# Optimum coil length of a lossy waveguide gyroscope

A Sagnac coil of fixed radius gains phase in proportion to its length and loses light exponentially. With shot noise alone, the smallest detectable rotation rate occurs at $L=2/\alpha$, where $\alpha$ is the power attenuation coefficient. With constant detector noise alone, it occurs at $L=1/\alpha$. The sections below derive both limits, the passage between them, and the shift caused by source intensity noise.

## 1. Model and conventions

The coil has length $L$ and radius $R$, and turns at a steady rate $\Omega$ about its axis, with $R\Omega\ll c$. Power decays as $e^{-\alpha L}$ in both directions. A loss of $a$ decibels per unit length corresponds to $\alpha=a\ln 10/10$.

Let $n$ be the effective index in the frame of the coil. Relativistic velocity addition gives the transit times of one turn,

$$t_\pm=\frac{2\pi R\,n}{c}\,\frac{1\pm R\Omega/(nc)}{1-R^2\Omega^2/c^2}.$$

To first order in $\Omega$, their difference is $4\pi R^2\Omega/c^2$, and $n$ has dropped out. Multiplication by the angular frequency $2\pi c/\lambda$ and by the number of turns $L/(2\pi R)$ gives the phase

$$\varphi=KL\Omega,\qquad K=\frac{4\pi R}{\lambda c},$$

where $\lambda$ is the vacuum wavelength.

The interferometer has full contrast and is biased at quadrature. The detected power is $P=\tfrac12P_0e^{-\alpha L}(1+\sin\varphi)$. Here $P_0$ is the power at a bright fringe for zero coil length, so it includes all losses that do not depend on $L$. With quantum efficiency $\eta$ and elementary charge $q$, the mean photocurrent at $\varphi=0$ is

$$I=I_0e^{-\alpha L},\qquad I_0=\frac{\eta q\lambda P_0}{2hc}.$$

The slope $dI/d\varphi$ at this point also equals $I$. Three independent white noises act in a bandwidth $B$: shot noise, detector noise of one-sided density $S_d$, and relative intensity noise of one-sided density $r$. The current variance is

$$\sigma_I^2=(2qI+S_d+rI^2)B.$$

The rotation rate at unit signal-to-noise ratio is $\Omega_{\min}=\sigma_I/(IKL)$. In the optimisation, $R,\lambda,P_0,\eta,S_d,r$ and $B$ do not depend on $L$.

## 2. Dimensional analysis

The coefficient $K$ has the dimension time/length, and $\alpha$ has the dimension 1/length. Therefore $K\Omega_{\min}/\alpha$ is a pure number. It depends on the pure numbers

$$x=\alpha L,\qquad \frac{2qB}{I_0},\qquad \kappa=\frac{S_d}{2qI_0},\qquad \rho=\frac{rI_0}{2q}.$$

Substitution of the variance gives

$$\Omega_{\min}=\frac{\alpha}{K}\sqrt{\frac{2qB}{I_0}}\,\sqrt{F(x)},\qquad F(x)=\frac{e^x+\kappa e^{2x}+\rho}{x^2}.$$

The bandwidth enters through the prefactor, so it does not move the optimum. The optimum length has the form $L_*=x_*(\kappa,\rho)/\alpha$.

## 3. The stationary condition

Setting $F'(x)=0$ gives $g(x)=0$ with

$$g(x)=x(e^x+2\kappa e^{2x})-2(e^x+\kappa e^{2x}+\rho).$$

This equation has one positive root. Indeed $g(0)<0$, and $g'(x)e^{-x}=x-1+2\kappa e^x(2x-1)$ starts negative and has the positive derivative $1+2\kappa e^x(2x+1)$. Thus $g$ first falls and then rises without bound, crossing zero once. Since $F'=g/x^3$, the crossing is the minimum of $F$.

Let $y=\kappa e^{x_*}$ be the ratio of detector noise to shot noise in the photocurrent variance at the optimum, and let $w=\rho e^{-x_*}$ be the ratio of intensity noise to shot noise there. Division of $g=0$ by $e^{x_*}$ yields

$$x_*=1+\frac{1+2w}{1+2y}.$$

For $y=w=0$ this is $x_*=2$. For $w=0$ and $y\to\infty$ it tends to $x_*=1$.

## 4. Short and long coils

With shot noise alone, $\Omega_{\min}\propto e^{x/2}/x$. The logarithmic slope is

$$\frac{d\ln\Omega_{\min}}{d\ln L}=\frac{\alpha L}{2}-1.$$

For $\alpha L\ll1$, $\Omega_{\min}\propto L^{-1}(1+\alpha L/2)$: the added area governs. For $\alpha L\gg2$, the exponential governs. The crossover is the zero of the slope, $L=2/\alpha$. If the available length is below $2/\alpha$, the slope is negative throughout the permitted range and the longest permitted coil is best.

At the optimum the coil transmits $e^{-2}$ of its input power, or 13.5 percent. Its loss is 8.69 dB for every value of $\alpha$. The rotation noise is $e$ times that of a lossless coil of the same length.

With $\delta=x-2$, expansion about the minimum gives

$$\frac{\Omega_{\min}(x)}{\Omega_{\min}(2)}=1+\frac{\delta^2}{8}-\frac{\delta^3}{24}+O(\delta^4).$$

The negative cubic coefficient makes a small shortening costlier than an equal lengthening. If a sensitivity penalty factor $p>1$ is accepted, the shorter of the two permitted limiting lengths is

$$L_p=-\frac{2}{\alpha}W_0\!\left(-\frac{1}{pe}\right),$$

where $W_0$ is the principal branch of the Lambert function, defined by $W e^W=z$.

With detector noise alone, $\Omega_{\min}\propto e^x/x$, whose minimum is at $x=1$. The corresponding expansion is $1+(x-1)^2/2+O((x-1)^3)$. Using $L=2/\alpha$ in this limit raises $\Omega_{\min}$ by the factor $e/2=$ 1.36. Using $L=1/\alpha$ in the shot-noise limit raises it by $2/\sqrt e=$ 1.21.

## 5. Weak and strong additional noise

**Both additions weak.** Setting $x_*=2$ inside $y$ and $w$ gives, to first order,

$$x_*\simeq2-2e^2\kappa+2e^{-2}\rho.$$

Because $F$ is stationary, the shift of $x_*$ does not affect its minimum at this order. Relative to pure shot noise, $\Omega_{\min}$ acquires the factor $1+\tfrac12(e^2\kappa+e^{-2}\rho)$.

**Detector noise, $\rho=0$.** The condition can be inverted exactly:

$$\kappa=\frac{(2-x_*)e^{-x_*}}{2(x_*-1)},\qquad 1<x_*\le2.$$

For $\kappa\gg1$ this gives $x_*\simeq1+1/(2e\kappa)$. The minimum is $F\simeq e^2\kappa+e$, so the detector-limited rotation rate acquires the correction factor $1+1/(2e\kappa)$. The midpoint $x_*=3/2$ defines the crossover. It lies at $\kappa=e^{-3/2}/2$, where detector noise is half the shot noise in variance.

**Intensity noise, $\kappa=0$.** The condition becomes $(x_*-2)e^{x_*}=2\rho$, hence

$$x_*=2+W_0(2\rho e^{-2}),\qquad F(x_*)=\frac{\rho}{x_*(x_*-2)}\quad(\rho>0).$$

For large $\rho$,

$$x_*=\ln(2\rho)-\ln[\ln(2\rho)-2]+o(1).$$

The optimum length therefore grows logarithmically. A shift by one attenuation length, to $x_*=3$, defines the crossover and occurs at $\rho=e^3/2$.

**Both present.** At $x=2$, $g(2)=2(\kappa e^4-\rho)$. Detector noise wins and shortens the optimum below $2/\alpha$ if $\kappa e^4>\rho$; intensity noise lengthens it if $\kappa e^4<\rho$. At equality, the two shifts cancel and $L_*=2/\alpha$ holds with all three noises present.

## 6. Power, wavelength and radius

Since $\kappa\propto1/P_0$ and $\rho\propto P_0$, power moves the system through the regimes. At the root, $\partial g/\partial\kappa=2e^{2x_*}(x_*-1)>0$ and $\partial g/\partial\rho=-2$. As $g$ crosses zero upwards, $L_*$ rises with $P_0$. The three marks derived above correspond to

$$I_0=\frac{e^{3/2}S_d}{q},\qquad I_0=e^2\sqrt{\frac{S_d}{r}},\qquad I_0=\frac{e^3q}{r}.$$

The first and third are pairwise crossovers with shot noise. The second is the point of cancellation. Each converts to power through $P_0=2hcI_0/(\eta q\lambda)$.

At the respective optimum, the shot and detector limits are

$$\Omega_{\rm shot}=\frac{e\alpha c}{4\pi R}\sqrt{\frac{hc\lambda B}{\eta P_0}},\qquad
\Omega_{\rm det}=\frac{e\alpha hc^2}{2\pi R\eta qP_0}\sqrt{S_dB}.$$

With the other listed quantities held fixed, the powers are:

| Limit | $\alpha$ | $R$ | $P_0$ | $\lambda$ |
|---|---:|---:|---:|---:|
| shot noise | 1 | −1 | −1/2 | 1/2 |
| detector noise | 1 | −1 | −1 | 0 |
| intensity noise, apart from $[x_*(x_*-2)]^{-1/2}$ | 1 | −1 | 0 | 1 |

**Loss per turn.** Suppose each turn multiplies the power by a further fixed factor $e^{-b}$. The attenuation becomes $\alpha(1+R_\times/R)$ with $R_\times=b/(2\pi\alpha)$. In the shot-noise limit,

$$L_*=\frac{2}{\alpha(1+R_\times/R)},\qquad \Omega_{\min}\propto\frac{1}{R}\left(1+\frac{R_\times}{R}\right).$$

For $R\gg R_\times$, the leading law is $R^{-1}$ with relative correction $R_\times/R$. For $R\ll R_\times$, it is $R^{-2}$ with relative correction $R/R_\times$. The crossover is $R=R_\times$.

**Finite winding width.** Let the turns fill a width $u=\Lambda L/(2\pi R)$ uniformly about mean radius $R$, with pitch $\Lambda$ and $u<2R$. Averaging the squared radius multiplies the enclosed area by $1+u^2/(12R^2)=1+\epsilon x^2$, where

$$\epsilon=\frac{\Lambda^2}{48\pi^2R^4\alpha^2}.$$

Maximising $x(1+\epsilon x^2)e^{-x/2}$ gives $x_*=2+16\epsilon+O(\epsilon^2)$. The fixed-radius result is the limit $\epsilon\to0$.

## 7. Numbers for a silica-on-silicon coil

The given propagation loss is 0.5 dB/m, so $\alpha=$ 0.115 m⁻¹. The two limiting optima are

- shot noise: $L=2/\alpha=$ 17.4 m;
- detector noise: $L=1/\alpha=$ 8.69 m.

For a permitted penalty factor $p=$ 1.1, the shot-noise-limited coil can be shortened to 10.8 m, a saving of 37.6 percent in length.

The remaining inputs are assumed parameters of a model gyroscope: $R=$ 20 mm, $\lambda=$ 1550 nm, $P_0=$ 1 mW, $\eta=$ 0.8, $S_d=$ 10⁻²⁴ A²/Hz, $r=$ 10⁻¹⁵ Hz⁻¹ and $B=$ 1 Hz. The shot-noise optimum then has 138 turns and $\Omega_{\rm shot}=$ 7.32 × 10⁻⁶ rad/s.

At this power, $\kappa=$ 0.00624 and $\rho=$ 1.56. The first-order formula gives $x_*\simeq$ 2.33, while the full condition gives 2.21. Repeating the full calculation at other powers yields:

| $P_0$ (mW) | $\alpha L_*$ | $L_*$ (m) | $\Omega_{\min}$ (rad/s) |
|---:|---:|---:|---:|
| 0.0100 | 1.20 | 10.4 | 1.44 × 10⁻⁴ |
| 0.100 | 1.64 | 14.3 | 2.74 × 10⁻⁵ |
| 1 | 2.21 | 19.2 | 8.16 × 10⁻⁶ |
| 10 | 3.20 | 27.8 | 3.39 × 10⁻⁶ |
| 100 | 4.72 | 41.0 | 1.87 × 10⁻⁶ |

The detector-to-shot crossover lies at 0.0559 mW, the cancellation point at 0.467 mW, and the shot-to-intensity crossover at 6.44 mW.

$\alpha L_*$ is plotted against the power $P_0$, with $\lambda=$ 1550 nm, $\eta=$ 0.8, $S_d=$ 10⁻²⁴ A²/Hz and $r=$ 10⁻¹⁵ Hz⁻¹ held fixed, except that one of the two added noises is omitted in each comparison curve. With all three noises the optimum rises from near 1 at low power, passes 2 at the cancellation point and keeps growing. Without intensity noise it levels off at 2, having passed 3/2 at the detector-to-shot crossover; without detector noise it starts from 2 and reaches 3 at the shot-to-intensity crossover.

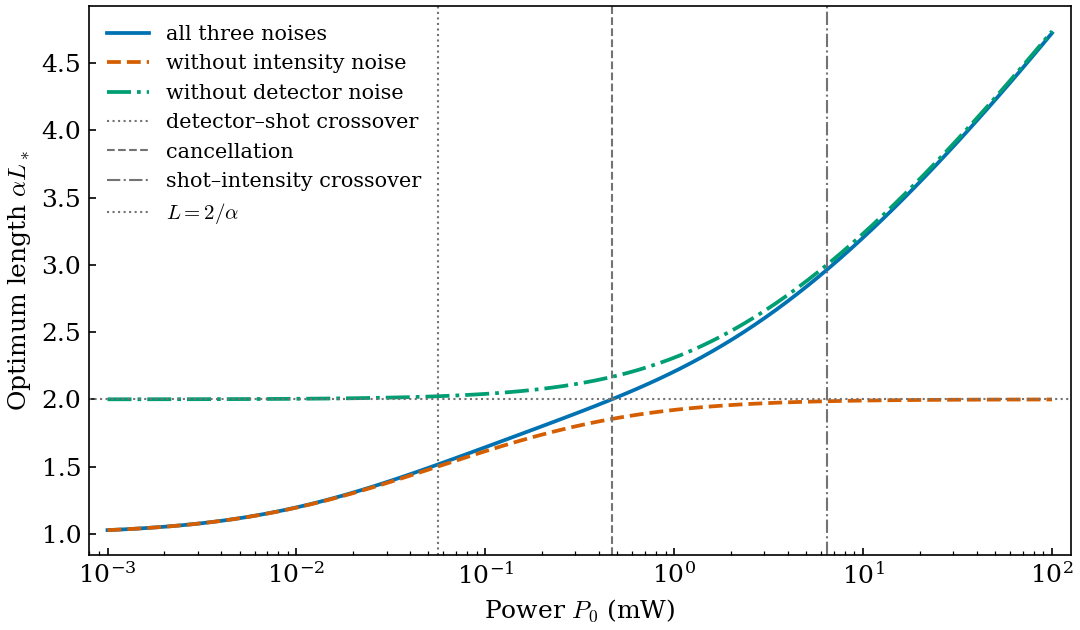

For an additional assumed loss of 0.01 dB per turn, $R_\times=$ 3.18 mm. The shot-noise optimum shortens to 15.0 m, and its rotation noise rises by the factor 1.16. Without that extra loss, an assumed winding pitch of 0.02 mm gives $\epsilon=$ 3.98 × 10⁻⁴ and lengthens the shot-noise optimum by 55.3 mm to first order.